# Margin comments on the absorbing-chain formula for error propagation

**The statement under comment.** A program has blocks $1,\dots,n$. An error sitting in block $i$ passes next to block $j$ with probability $Q_{ij}$, corrupts the output directly with probability $r_i$, and is masked with probability $m_i$. If every error is finally output or masked with probability one, the probability $b_i$ that an error starting in block $i$ ends in the output is given by

$$b=(I-Q)^{-1}r .$$

Here $b$, $r$ and $m$ are columns, and $\mathbf 1$ below is the column of ones. Inequalities between columns hold entry by entry.

## Comment 1, at "an error passes"

The formula rests on four premises.

1. **One place at a time.** Until it ends, the error sits in exactly one block. A step is one handover, whatever time it takes. A block that hands the error back to itself has $Q_{ii}>0$.
2. **Complete list of outcomes.** All entries of $Q$, $r$ and $m$ are non-negative, and
$$\sum_j Q_{ij}+r_i+m_i=1\quad\text{for every } i,\qquad\text{that is,}\qquad r+m=(I-Q)\mathbf 1 .$$
3. **No memory.** Given the present block, the next step is independent of the earlier path, and its probabilities are the same at every step.
4. **Final ends.** A corrupted output stays corrupted, and a masked error does not return.

The row index of $Q$ is the source and the column index is the destination. If a table $T$ lists sources by column instead, then $Q=T^{\mathsf T}$ has to be inserted.

## Comment 2, at "after $k$ steps"

The claim is that $(Q^k)_{ij}$ is the probability that an error starting in $i$ is still alive after $k$ steps and sits in $j$.

For $k=0$ this holds because $Q^0=I$: the error is where it started. Suppose it holds for $k$. To be in $j$ after $k+1$ steps, the error must be in some block $l$ after $k$ steps and then pass from $l$ to $j$. The cases for different $l$ exclude one another, and premise 3 lets the two probabilities be multiplied:

$$\sum_l (Q^k)_{il}\,Q_{lj}=(Q^{k+1})_{ij}.$$

This completes the induction. Summing over $j$ gives the probability of being alive after $k$ steps,

$$s(k)=Q^k\mathbf 1 .$$

## Comment 3, at "every error is finally output or masked"

This condition can be read off the program graph. It is equivalent to the following: from every block, some path of steps with positive probability leads to the output or to masking.

*The path condition suffices.* Take a shortest such path from block $i$. It repeats no block, since a repetition could be cut out. It therefore visits at most $n$ blocks and ends after at most $n$ steps, the final exit included. Hence $s_i(n)<1$ for every $i$. With finitely many blocks, the largest of these numbers, $\theta=\max_i s_i(n)$, is also below 1, and $Q^n\mathbf 1\le\theta\mathbf 1$. Multiplication by a non-negative matrix preserves the inequality, so

$$Q^{n(l+1)}\mathbf 1=Q^{nl}\,(Q^n\mathbf 1)\le\theta\,Q^{nl}\mathbf 1 ,
\qquad\text{and by repetition}\qquad s(nl)\le\theta^{\,l}\,\mathbf 1 .$$

Since $Q\mathbf 1\le\mathbf 1$, we also have $s(k+1)=Q^k(Q\mathbf 1)\le s(k)$. The survival probabilities thus decrease and have a subsequence tending to zero, so $s(k)\to0$. Every error ends with probability one. Moreover, each entry of $Q^k$ is at most the sum of its row, so $Q^k\to0$.

*The path condition is necessary.* If no exit can be reached from block $i$, then $s_i(k)=1$ for all $k$, and the error never ends.

## Comment 4, at "the inverse exists"

Let $(I-Q)x=0$. Then $x=Qx$, and repeated insertion gives $x=Q^kx$ for every $k$. The right side tends to zero by Comment 3, so $x=0$. A square matrix that sends no non-zero column to zero is invertible.

The condition cannot be dropped. Let $C$ be the set of blocks from which no exit can be reached, and suppose that it is not empty. A step from $C$ to a block outside $C$ would open a path to an exit, so no such step has positive probability. List the blocks of $C$ first. Then

$$I-Q=\begin{pmatrix} I-Q_{CC} & 0\\ -Q_{DC} & I-Q_{DD}\end{pmatrix},$$

where $D$ denotes the remaining blocks. The rows of $Q_{CC}$ sum to one, so $(I-Q_{CC})\mathbf 1=0$ and $\det(I-Q)=\det(I-Q_{CC})\det(I-Q_{DD})=0$. Two blocks that hand an error back and forth with certainty are an instance:

$$\det\begin{pmatrix}1&-1\\-1&1\end{pmatrix}=0 .$$

Invertibility of $I-Q$ and certain ending of every error are therefore the same condition.

## Comment 5, at "summing over all paths"

Multiply out the finite sum. All intermediate powers cancel:

$$(I-Q)\sum_{k=0}^{K}Q^k=I-Q^{K+1}.$$

Multiply from the left by $(I-Q)^{-1}$ and let $K\to\infty$. Since $Q^{K+1}\to0$,

$$\sum_{k=0}^{\infty}Q^k=(I-Q)^{-1}.$$

Now consider the event that the output is corrupted exactly at step $k+1$. The error must be alive in some block $j$ after $k$ steps and then go to the output. By Comment 2 and premise 3 this has probability $\sum_j(Q^k)_{ij}r_j=(Q^kr)_i$. By premise 4 the output is reached at most once, so the events for different $k$ exclude one another and their probabilities add:

$$b=\sum_{k=0}^{\infty}Q^k r=(I-Q)^{-1}r .$$

This is the stated result. Multiplying by $I-Q$ gives the equivalent form

$$b=r+Qb ,$$

which sorts the outcomes by the first step: the error corrupts the output at once, or it moves to $j$ and starts afresh there.

## Comment 6, at "the rest is masked"

The argument of Comment 5 with $m$ in place of $r$ gives the masking probabilities $a=(I-Q)^{-1}m$. Premise 2 then yields

$$a+b=(I-Q)^{-1}(r+m)=(I-Q)^{-1}(I-Q)\mathbf 1=\mathbf 1 .$$

Since $a$ and $b$ are sums of non-negative terms, each entry of $b$ lies between 0 and 1.

## Comment 7, at "entries of the inverse"

Write $N=(I-Q)^{-1}$. The number of visits to block $j$ is a sum over $k$ of indicators, each equal to 1 if the error is in $j$ after $k$ steps and 0 otherwise. The mean of the $k$-th indicator is $(Q^k)_{ij}$, so $N_{ij}$ is the mean number of visits to $j$, with the start counted as a visit. It is not a probability and may exceed 1. The product $N_{ij}r_j$ is nevertheless a probability: it is the mean number of exits from $j$ to the output, and such an exit happens at most once.

## Comment 8, at "one place at a time"

Premise 1 separates a probability from a mean count. Let block 1 copy its error with certainty into blocks 2 and 3, and let each copy independently corrupt the output with probability $p$ or else be masked. Inserting $Q_{12}=Q_{13}=1$ and $r=(0,p,p)^{\mathsf T}$ gives

$$\big((I-Q)^{-1}r\big)_1=2p .$$

This is the mean number of corrupting copies. The probability of at least one is

$$1-(1-p)^2=2p-p^2 ,$$

which is smaller for $p>0$. The first row of this $Q$ sums to 2, so premise 2 exposes the misuse.

## Comment 9, a numerical illustration: image compression with masking by quantisation

**The model pipeline.** A particle strike flips one bit of a stored transform coefficient, and everything else works correctly. The blocks are

1. the coefficient buffer,
2. the first quantiser,
3. the entropy coder,
4. the requantiser.

The buffer word is rewritten with its correct value before it is read with an assumed probability $w=$ 0.2. Otherwise the wrong coefficient goes to the first quantiser.

A quantiser of step $\Delta$ draws an offset $U$ uniformly from $[0,\Delta)$, independently of all else. It forms the index $i=\lfloor (x+U)/\Delta\rfloor$ and replaces the coefficient $x$ by $i\Delta-U+\Delta/2$. The coder emits the tile of coefficients or, with an assumed probability $\rho=$ 0.3, returns it to the requantiser, which doubles the last step. This decision is taken to be independent of the coefficients and the offsets. The output counts as corrupted if a wrong index is emitted.

**Masking by rounding.** Let the wrong coefficient exceed the right one by $e$, with $0<e<\Delta$. The phase $v=(x+U)\bmod\Delta$ of the right value is uniform on $[0,\Delta)$. Both values receive the same index exactly when $v+e<\Delta$, so

$$P(\text{masked})=\frac{\Delta-e}{\Delta}=1-\frac e\Delta .$$

For an error of the opposite sign the condition is $v\ge e$, with the same probability. If the error is masked, the replaced coefficient is correct from then on. If not, the indices differ by one, and the replaced coefficients differ by exactly $\Delta$.

A returned error therefore equals the last step, which is half the new one. The requantiser masks it with probability $1-\tfrac12=\tfrac12$. An unmasked error again equals the step just used, so the same probability holds at every return. The fresh offsets supply premise 3.

**The matrices.** With $g=e/\Delta$,

$$Q=\begin{pmatrix}0&1-w&0&0\\0&0&g&0\\0&0&0&\rho\\0&0&\tfrac12&0\end{pmatrix},\qquad
r=\begin{pmatrix}0\\0\\1-\rho\\0\end{pmatrix},\qquad
m=\begin{pmatrix}w\\1-g\\0\\\tfrac12\end{pmatrix}.$$

Each row satisfies premise 2. Every block has a path to an exit, because the coder can emit and the other three blocks can mask.

**The solution.** The rows of $b=r+Qb$ read

$$b_1=(1-w)b_2,\qquad b_2=g\,b_3,\qquad b_3=1-\rho+\rho\,b_4,\qquad b_4=\tfrac12 b_3 .$$

Inserting the last equation into the third gives $b_3(1-\rho/2)=1-\rho$, hence

$$b_3=\frac{2(1-\rho)}{2-\rho},\qquad b_1=(1-w)\,\frac e\Delta\,\frac{2(1-\rho)}{2-\rho}.$$

Take an assumed flipped bit of weight $e=$ 4 and an assumed first step $\Delta=$ 10, both in units of the coefficient's last digit. Then $g=$ 0.400, and the results are as follows.

| Error starts in | Output corrupted | Masked |
|---|---|---|
| coefficient buffer | 0.264 | 0.736 |
| first quantiser | 0.329 | 0.671 |
| entropy coder | 0.824 | 0.176 |
| requantiser | 0.412 | 0.588 |

An error that starts in the coder visits it 1.18 times on average, a count above 1, as Comment 7 allows.

All four probabilities of a corrupted output fall to zero as the return probability $\rho$ approaches 1, and they fall most steeply near that end. Each curve belongs to one starting block of the error, with $w=$ 0.2, $e=$ 4 and $\Delta=$ 10 held fixed.

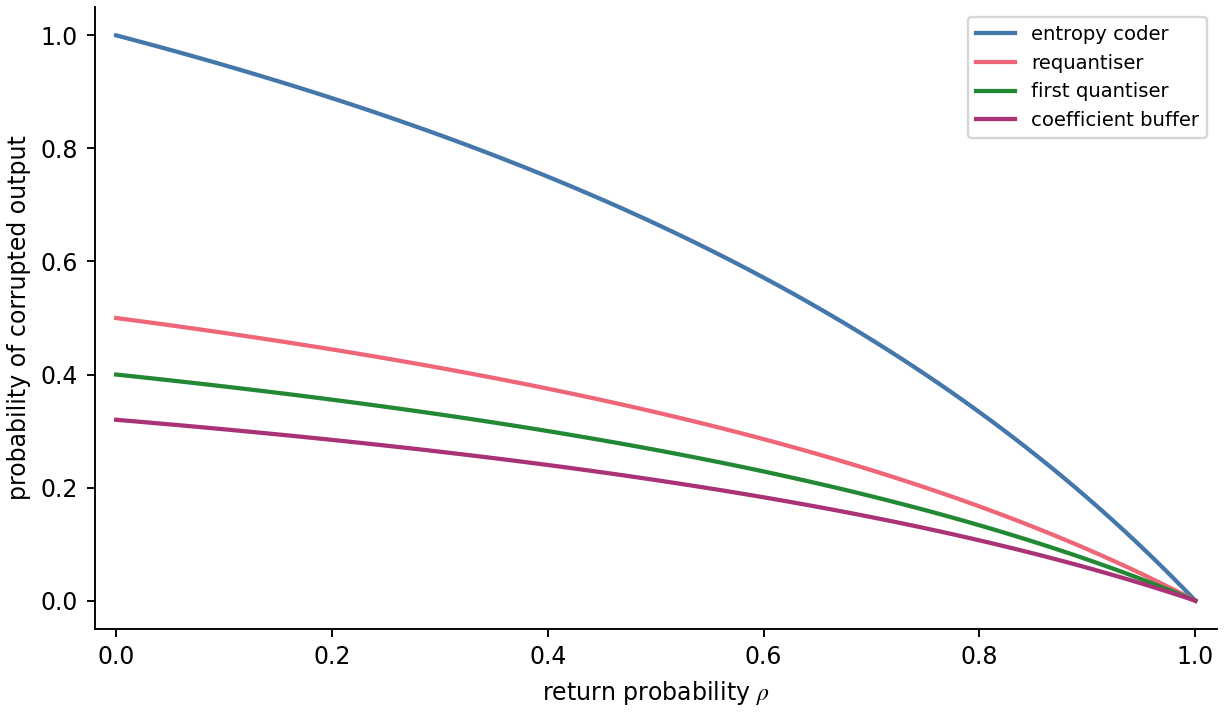

If both quantisers passed every error, $g$ and the entry $\tfrac12$ of $Q$ would become 1. Then $b_3=1-\rho+\rho b_3$ would give $b_3=1$ and $b_1=1-w=$ 0.800. In this model, quantisation lowers the probability that a bit flip in the buffer corrupts the compressed image from 0.800 to 0.264.